INTERFACIAL SHEAR FROM THE GRADIENT OF TOTAL CURVATURE
Problems with solutions

Conventions and premises

A circular plate (the substrate, index s) has radius R, uniform thickness h_s, Young's modulus E_s and Poisson ratio ν_s. It is isotropic, and it is flat and stress-free before the film is present. A film of uniform thickness h_f covers its top face. All fields depend on the radius r and the height z alone.

• z runs from the mid-plane of the plate towards the film, so the film sits at z = h_s/2.
• w(r) is the deflection, positive towards the film. A prime means d/dr.
• κ_r = w″ and κ_θ = w′/r are the radial and hoop curvatures. Their sum Σ = κ_r + κ_θ is the total curvature. Positive Σ belongs to a plate that is concave on the film side.
• τ(r) is the radial traction that the film exerts on the plate, positive outward. The film receives −τ.
• Tensile stresses are positive.

The plate obeys linear Kirchhoff theory. The film is a membrane: it has no bending stiffness, and its thickness is dropped against h_s. No external load acts. Products of film force and curvature are dropped, so the film passes no normal traction to the plate.

PROBLEM 1. Balance of the plate

Integrate the local equilibrium equations over the plate thickness. Find the transverse shear force Q = ∫σ_rz dz and the moment balance that contains τ.

Solution

Radial equilibrium at a point of the plate reads

∂σ_r/∂r + (σ_r − σ_θ)/r + ∂σ_rz/∂z = 0.   (1)

The bottom face is free, so σ_rz(−h_s/2) = 0. The top face has its normal along +z, so σ_rz(h_s/2) = τ.

Multiply (1) by z and integrate from −h_s/2 to h_s/2. With M_r = ∫σ_r z dz and M_θ = ∫σ_θ z dz, integration by parts of the last term gives τh_s/2 − Q. Hence

M_r′ + (M_r − M_θ)/r + τh_s/2 − Q = 0.   (2)

Axial equilibrium, integrated over the thickness with no normal traction on either face, gives (rQ)′ = 0. Thus rQ is a constant. A non-zero constant would require a point force at the centre, and there is none. Therefore

Q = 0 at every r < R.   (3)

PROBLEM 2. Moments in terms of curvature

Express the first two terms of (2) through the total curvature.

Solution

Let u(r) be the radial displacement of the mid-plane. Kirchhoff theory gives the strains

ε_r = u′ − zκ_r,  ε_θ = u/r − zκ_θ.

Plane-stress elasticity gives σ_r = E_s(ε_r + ν_sε_θ)/(1 − ν_s²), and the same with r and θ exchanged. The parts with u are even in z and give no moment. Since ∫z² dz = h_s³/12,

M_r = −D(κ_r + ν_sκ_θ),  M_θ = −D(κ_θ + ν_sκ_r),
D = E_s h_s³/[12(1 − ν_s²)].

The two curvatures come from one function w, so they are linked:

κ_θ′ = (w′/r)′ = w″/r − w′/r² = (κ_r − κ_θ)/r.

The difference of the moments is M_r − M_θ = −D(1 − ν_s)(κ_r − κ_θ). Dividing by r turns it into −D(1 − ν_s)κ_θ′. Then

M_r′ + (M_r − M_θ)/r = −D[κ_r′ + ν_sκ_θ′ + (1 − ν_s)κ_θ′] = −DΣ′.   (4)

The terms with ν_sκ_θ′ cancel, which leaves the gradient of the sum.

PROBLEM 3. The interfacial shear

(a) Derive τ(r) away from the film edge. (b) What follows if the total curvature is uniform?

Solution

(a) Insert (3) and (4) into (2): −DΣ′ + τh_s/2 = 0. Hence τ = (2D/h_s)Σ′, or

τ = B d(κ_r + κ_θ)/dr,  B = E_s h_s²/[6(1 − ν_s²)].   (5)

The magnitude of the shear is B|Σ′|. No property of the film enters. B is a force, and Σ′ is an inverse area, so τ is a stress.

(b) If Σ is uniform, Σ′ = 0 and τ = 0 throughout the interior. The shape follows as well: Σ = (rw′)′/r integrates to w′ = Σr/2 for a plate that is smooth at its centre. Both curvatures then equal Σ/2, and the plate is a shallow spherical cap.

PROBLEM 4. The same result from the shear profile

Find σ_rz(z) inside the plate without using the moment balance, and confirm (5).

Solution

Put the stresses of Problem 2 into (1):

∂σ_rz/∂z = −[E_s/(1 − ν_s²)](A − zΣ′),  A = u″ + u′/r − u/r².

The right side is linear in z, so σ_rz is quadratic, and its z² coefficient is E_sΣ′/[2(1 − ν_s²)]. One root lies at the free face z = −h_s/2. Call the other root z₀:

σ_rz = {E_sΣ′/[2(1 − ν_s²)]}(z + h_s/2)(z − z₀).

The condition Q = 0 requires h_s³/12 − z₀h_s²/2 = 0, so z₀ = h_s/6. At the top face the two brackets are h_s and h_s/3. Their product gives

τ = E_s h_s²Σ′/[6(1 − ν_s²)],

in agreement with (5). In terms of τ the profile is

σ_rz = 3τ(z/h_s + 1/2)(z/h_s − 1/6).

Where τ is not zero, the shear stress changes sign at z = h_s/6, and its two parts cancel in Q.

PROBLEM 5. The film side of the interface

The film consists of cubic grains with a ⟨001⟩ axis along the film normal. Before the plate deforms, the film carries the equal biaxial elastic strain e(r), called the mismatch strain here and positive in tension. (a) Find the film force per unit length, T(r). (b) Relate it to τ in the interior and at the edge.

Solution

(a) The free film surface requires 2C₁₂e + C₁₁e_z = 0, so e_z = −2C₁₂e/C₁₁. The in-plane stress is (C₁₁ + C₁₂)e + C₁₂e_z = Y_f e, with

Y_f = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (6)

An equal biaxial strain has no in-plane shear component, so C₄₄ does not enter, and the grains may have any rotation about the normal.

The plate deforms under the film force, with strains of order T/(E_s h_s). Relative to e this is of order η = Y_f h_f/(E_s h_s). To leading order in η, the film keeps the strain e, and its radial and hoop forces are equal:

T(r) = Y_f h_f e(r).   (7)

(b) Radial balance of the film is T_r′ + (T_r − T_θ)/r − τ = 0. With equal forces,

τ = T′ = Y_f h_f e′.   (8)

At the free film edge the radial force must fall from T(R) to zero. In the membrane model this happens at r = R through a concentrated line force. Integrating the film balance across the edge gives the force on the plate, per unit length and positive outward:

F = −T(R).   (9)

A uniform film force therefore acts on the plate through its edge, with no interior shear.

PROBLEM 6. From curvature to film force

Film and plate both end at r = R, and the edge is free. Find Σ(r) for a given T(r), and invert the relation.

Solution

Equations (5) and (8) give BΣ′ = T′, so BΣ = T + C with a constant C. The free edge fixes C. There the moments of plate and film about the mid-plane add to zero: M_r + Th_s/2 = 0. With D = Bh_s/2 this becomes

B(κ_r + ν_sκ_θ) = T at r = R.   (10)

Let an overbar denote the area average, for example T̄ = (2/R²)∫₀ᴿ T r dr. Integrating (rw′)′ = rΣ gives κ_θ(R) = Σ̄/2. Write κ_r + ν_sκ_θ = Σ − (1 − ν_s)κ_θ, and (10) becomes

T(R) + C − (1 − ν_s)(T̄ + C)/2 = T(R).

Hence C = T̄(1 − ν_s)/(1 + ν_s), and

Σ(r) = (1/B)[T(r) + T̄(1 − ν_s)/(1 + ν_s)].   (11)

For uniform T this gives κ_r = κ_θ = 6(1 − ν_s)T/(E_s h_s²), which is Stoney's formula.

The area average of (11) is BΣ̄ = 2T̄/(1 + ν_s). Eliminating T̄ yields the inverse:

T(r) = B[Σ(r) − (1 − ν_s)Σ̄/2].   (12)

The film force at one point thus depends on the curvature of the whole plate through Σ̄. The shear (5) depends on the local gradient alone.

PROBLEM 7. Molybdenum on glass after non-uniform ion bombardment

A molybdenum film of thickness 200 nm covers a glass plate of thickness 0.7 mm and radius 50 mm. Ion bombardment during growth varied with radius, and its effect is represented by the mismatch strain e(r). The total curvature caused by the film is given as −0.050 m⁻¹ at the centre and −0.034 m⁻¹ at r₁ = 40 mm.

Assume E_s = 70 GPa and ν_s = 0.22 for the glass, a parabolic profile Σ = Σ₀ + br², and the grain orientation of Problem 5 with bulk elastic constants. Compiled room-temperature values for bcc molybdenum are C₁₁ = 463.7 GPa and C₁₂ = 157.8 GPa (listed by D. N. Blaschke).

Find (a) the interfacial shear at r₁, (b) the mismatch strain at centre and edge, (c) the edge force. (d) Check the small-deflection and thin-film premises. (e) What does a common offset δ in all curvature values change?

Solution

(a) The two readings give

b = (Σ₁ − Σ₀)/r₁² = 10 m⁻³.

The plate factor is B = 6010 N. With Σ′ = 2br, equation (5) gives

τ(r₁) = 2Bbr₁ = 4810 Pa.

The sign is positive: the film pulls the plate outward at r₁. The shear grows in proportion to r and vanishes at the centre. The molybdenum constants have not been used.

(b) The area average is Σ̄ = Σ₀ + bR²/2 = −0.0375 m⁻¹. Equation (12) then gives

T(0) = −213 N/m,  T(R) = −62.3 N/m.

Equation (6) gives Y_f = 514 GPa, and (7) gives

e(0) = −0.207 %,  e(R) = −0.0606 %.

In this model the film is compressed at every radius, most strongly at the centre. Equation (8) applied to this strain profile returns the shear found in (a).

The plot below shows T(r) from (12) beside the estimate B(1 + ν_s)Σ(r)/2, which is Stoney's formula applied point by point, both for the given parabolic Σ(r) and the glass plate with h_s = 0.7 mm, E_s = 70 GPa and ν_s = 0.22. The two curves cross where Σ = Σ̄, at r = 35.4 mm. The pointwise estimate gives too little compression inside this radius and too much outside it, so it understates the slope T′ and with it the interfacial shear.

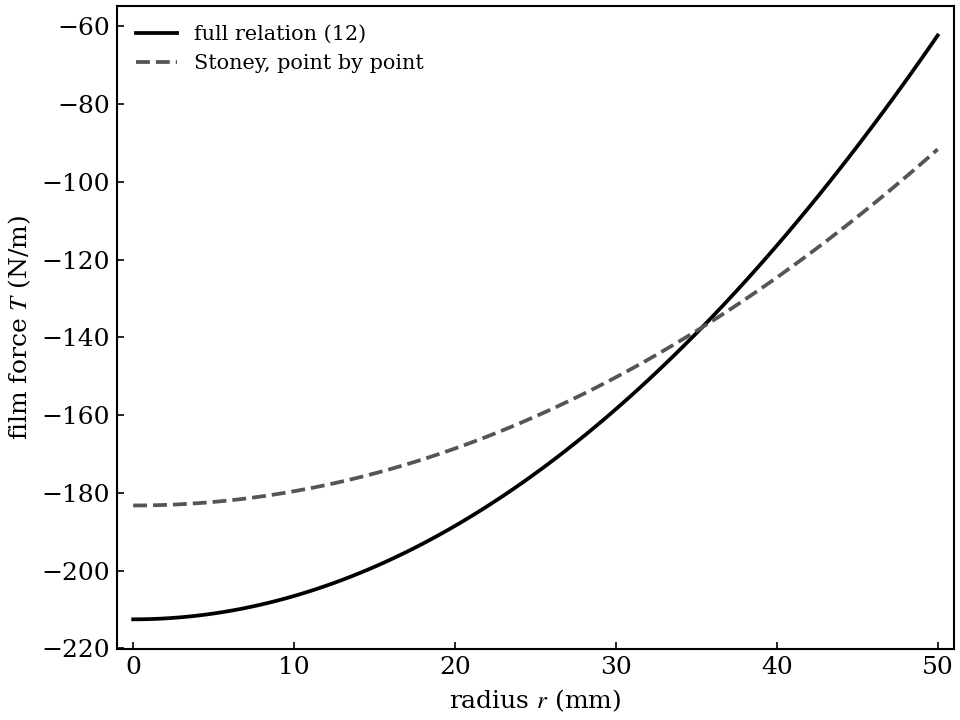

(c) By (9), the edge force on the plate is F = 62.3 N/m, directed outward. It is separate from the distributed shear of (a).

(d) Integrating w′ = Σ₀r/2 + br³/4 gives

w(R) − w(0) = Σ₀R²/4 + bR⁴/16 = −0.0273 mm.

The film side is convex overall, and the deflection is below a tenth of the plate thickness. The thin-film parameter is η = 0.00210, below one hundredth.

(e) The offset cancels in Σ₁ − Σ₀, so b and τ stay the same. In (12) both Σ and Σ̄ shift by δ, so T shifts by B(1 + ν_s)δ/2 at every radius, and F shifts by the opposite amount. Uniform curvature thus changes the film force and the edge force, while the interior shear is set by the gradient of κ_r + κ_θ.